# An indium joint that relaxes completely

**Question.** A model indium joint is sheared back and forth as its assembly is cycled slowly around room temperature. Each fast ramp is elastic, and each dwell lasts until the stress has relaxed. How does the energy density dissipated per cycle respond to each of these changes, made one at a time?

1. Creep becomes ten times faster at every stress.
2. The temperature swing grows by half.
3. The joint height is halved.
4. The stiffness of the mount is doubled.
5. The dwells are cut short, so that some stress remains.

**Student:** The first is easy. Faster creep means more dissipation.

**Lecturer:** Let's test that. The joint has height $h$, area $A$ and shear modulus $G$, and is in uniform shear. The mount is a spring of stiffness $K$, force per displacement, in series with it. The imposed displacement $u$ switches between $0$ and $D$. Both stiffnesses are constant. With shear stress $\tau$ and engineering creep strain $\gamma_c$, the displacements add up to

$$u = h\left(\frac{\tau}{G}+\gamma_c\right)+\frac{A\tau}{K}.$$

Divide by $h$:

$$\frac{\tau}{k}+\gamma_c=\frac{u}{h},\qquad \frac1k=\frac1G+\frac{A}{Kh}.$$

A fast ramp leaves $\gamma_c$ unchanged, so it shifts the stress by $S=kD/h$. What happens in the dwell?

**Student:** $u$ is fixed, so $d\tau=-k\,d\gamma_c$. Stress falls as creep strain grows.

**Lecturer:** So the creep work per joint volume, from stress $S$ down to zero, is

$$\int\tau\,d\gamma_c=\frac1k\int_0^{S}\tau\,d\tau=\frac{S^2}{2k}.$$

The return ramp starts at zero stress and reaches $-S$, and the second dwell dissipates the same amount. Per cycle,

$$\Delta W=\frac{S^2}{k}=k\left(\frac Dh\right)^2 .$$

**Student:** You never used a creep law. Surely a cubic law differs from a linear one?

**Lecturer:** Try both, with a creep constant $B$ in each. For $\dot\gamma_c=B\tau$, the stress is $\tau=Se^{-kBt}$. For $\dot\gamma_c=B\tau^3$, it is $\tau=S/\sqrt{1+2kBS^2t}$. Integrate $\tau\dot\gamma_c$ over time from zero to infinity: both give $S^2/(2k)$. Complete relaxation is the limit of a long dwell. Multiplying $B$ by ten shortens the time to any given stress tenfold and leaves the work unchanged.

**Student:** Then change 1 does nothing. For change 2, with a constant expansion mismatch, $D$ is proportional to the swing. The energy rises by $(3/2)^2=9/4$. And halving $h$ doubles the strain, so change 3 gives a factor of four.

**Lecturer:** Does $k$ stay put when $h$ changes?

**Student:** No, it contains $h$. Writing it out,

$$\Delta W=\frac{D^2}{h\left(h/G+A/K\right)}.$$

Halving the outer $h$ doubles the energy. The bracket shrinks too, but by less than half, because $A/K$ stays. So the factor lies between two and four.

**Lecturer:** And a stiffer mount?

**Student:** I'd have said it protects the joint. But doubling $K$ reduces $1/k$, so the energy rises. Since $1/G$ stays, the factor is below two.

**Lecturer:** Now change 5. Suppose a stress of magnitude $fS$ remains after each dwell, with $f=$ 0.1.

**Student:** Stored energy goes as stress squared, so I lose a fraction $f^2$.

**Lecturer:** You've left out the next ramp. It shifts the stress by $S$ from a leftover of opposite sign, so the new peak is $(1-f)S$. Two dwells then give

$$\Delta W_f=\frac{(1-f)^2S^2-f^2S^2}{k}=(1-2f)\,k\left(\frac Dh\right)^2 .$$

The loss is linear in $f$. Here the creep law returns, because it sets $f$ for a given dwell.

**Student:** Let me have numbers.

**Lecturer:** Take $h=$ 50 µm, $A=$ 1 mm² and $D=$ 50 nm as given. For the model, assume $G=$ 4 GPa and $K=$ 2 × 10⁷ N/m. Then $k=$ 0.800 GPa, the peak stress is 0.800 MPa, and the starting energy density is 800 J/m³.

| Change | $\Delta W$ (J/m³) | Factor |
|---|---:|---:|
| 1. Creep ten times faster | 800 | 1 |
| 2. Swing up by half | 1800 | 2.25 |
| 3. Height halved | 1780 | 2.22 |
| 4. Mount stiffness doubled | 1330 | 1.67 |
| 5. Stress $fS$ left after each dwell | 640 | 0.800 |

**Student:** One last objection to change 3: the thinner joint has half the volume. Doesn't its total dissipation fall?

**Lecturer:** Multiply by the volume $Ah$. The total is $AD^2/(h/G+A/K)$, which still rises when $h$ falls. Here its factor is 1.11. The density rises more because that energy is spent in half the volume.

The energy density $\Delta W$ dissipated per cycle is plotted against the joint height $h$ for complete relaxation, with $A=$ 1 mm², $D=$ 50 nm, $G=$ 4 GPa and $K=$ 2 × 10⁷ N/m held fixed. A thin joint follows the line for mount compliance only, where halving $h$ doubles $\Delta W$, and a thick one follows the steeper line for a rigid mount, where halving $h$ quadruples it. The two lines cross at $h=GA/K=$ 200 µm, and the full result bends from one to the other around that height.

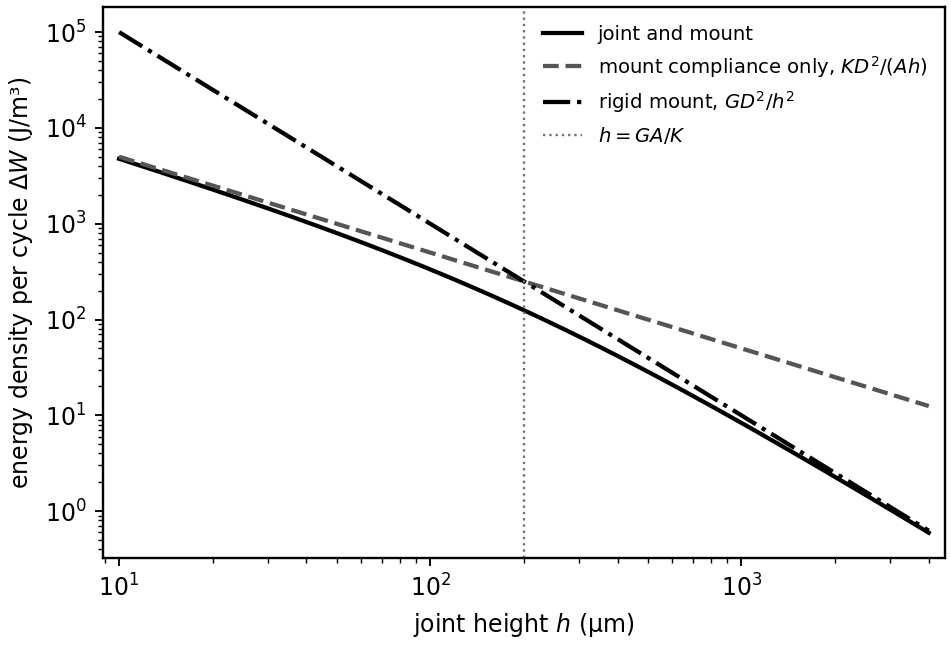

